A Hartree-Fock calculation looks for the orbitals at which the energy gradient vanishes. Here the molecule is water in the small 6-31G basis, and the search starts at a saddle and descends to the closed-shell minimum. Each of its last three steps rotates the orbitals by an angle $s$, and the gradient left afterwards shows how good the step was.

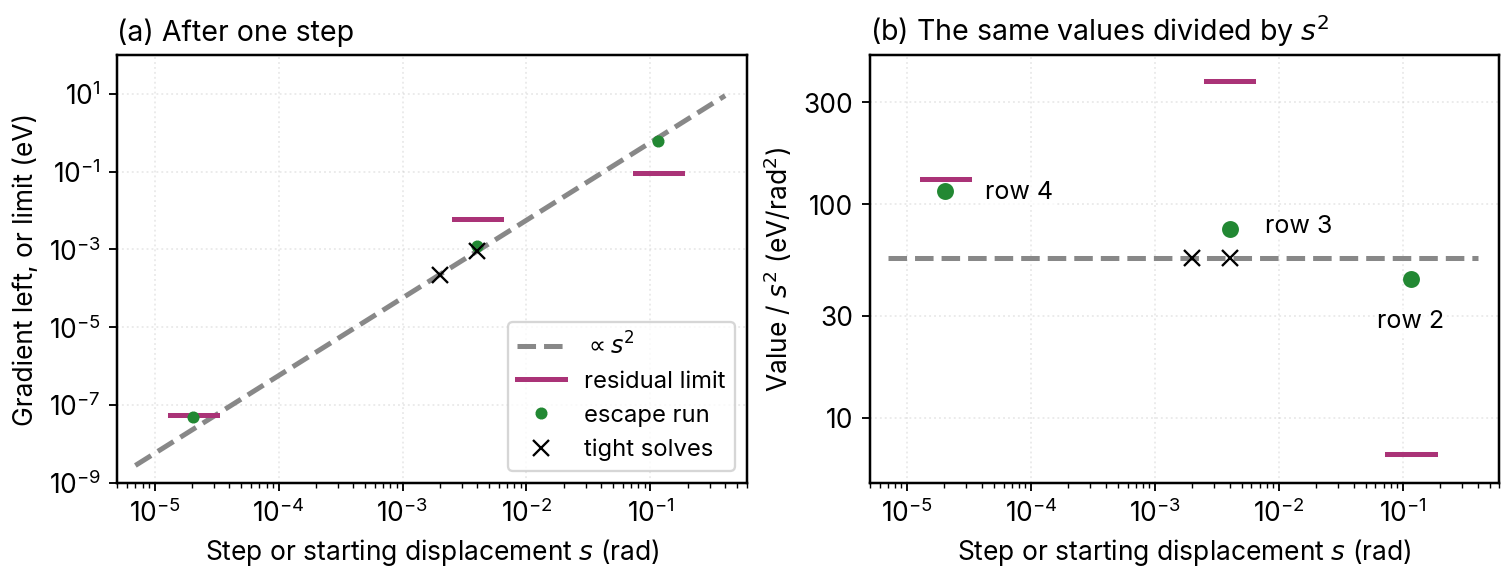

**Start with a perfect solver.** Let $g$ be the gradient before the step and $H$ the matrix of second derivatives. Newton's step $\kappa$, of length $s$, solves $H\kappa=-g$. If $H$ stayed constant along the way, nothing would be left. But $H$ changes by an amount proportional to $s$, and this change acts over a distance $s$, so the leftover gradient is $c\,s^2$.

The black crosses test this. They are separate single steps from two chosen displacements, with the linear equations solved tightly. In panel (b), where $s^2$ is divided out, they sit at the same height. That height is $c$ for their direction. Another direction may have another $c$, because $H$ need not change equally fast along all rotations.

**Now let the solver stop early.** In the escape run (green), the equations were solved iteratively, only until the residual fell below a limit, the magenta bar. Whatever residual remains passes straight into the new gradient. Each green point therefore contains two contributions: the change of $H$, and unfinished algebra of at most the bar's height.

Find the one green point that stands above its bar. Unfinished algebra cannot explain that one. The run also uses a slightly shifted $H$, but in panel (b) the shift adds at most $|g|$, about 9 eV/rad² for this step. Take away both bar and shift, and more than half of the point's height remains, which must come from the change of $H$. The other two points have no such protection.

**Why the slope cannot decide.** The limit is $|g|$ times the smaller of 0.01 and $|g|/27.2$ eV. For the row 4 step the second option applies, so the limit is proportional to $|g|^2$. Close to the minimum $|g|$ is itself proportional to $s$ along a given direction, so the limit also shrinks as $s^2$. A solver that always stopped just under its limit would produce the same slope of two in panel (a) as a perfect Newton step.

This leaves two explanations for the row 4 point, which lies at about twice the height of the crosses:

- **Direction:** $c$ is larger along this step than along the crosses' direction.
- **Residual:** much of the gradient is unfinished algebra.

**The calculation that separates them.** Since both contributions follow $s^2$, keep the step fixed and vary the tolerance.

1. Restore the orbitals from which the row 4 step was taken.
2. Solve the same equations again, with the residual limit lowered a hundredfold, from $5.5\times10^{-8}$ to $5.5\times10^{-10}$ eV.
3. Take the one step, recompute the gradient, and place it in panel (b).

The control is clean. The lowest curvature at the minimum is 39 eV/rad², so removing a residual of $5.5\times10^{-8}$ eV moves the end of the step by at most about $5.5\times10^{-8}/39\approx1.4\times10^{-9}$ rad. Against $s\approx2\times10^{-5}$ rad that is less than one part in ten thousand. The contribution from the changing $H$ stays practically the same, while the residual almost disappears.

| Result in panel (b) | Conclusion |
|---|---|
| Point stays where it is | Direction: its height is the true $c$ along this step |
| Point drops to the dashed line | Residual: $c$ here matches that of the crosses |
| Point lands elsewhere | Both matter: the new height is $c$ along this step |

For the second outcome, reading the dashed line as roughly 55 eV/rad² predicts a gradient of $55\times(2\times10^{-5})^2\approx2.2\times10^{-8}$ eV. That is forty times the new limit, so the remaining solver error could not blur the verdict. The point might even rise: the two contributions are vectors and may partly cancel in the present run.

The price is small. The molecule has only 40 independent orbital rotations, so even building the full matrix $H$ and solving the equations directly takes just 40 products of $H$ with a vector.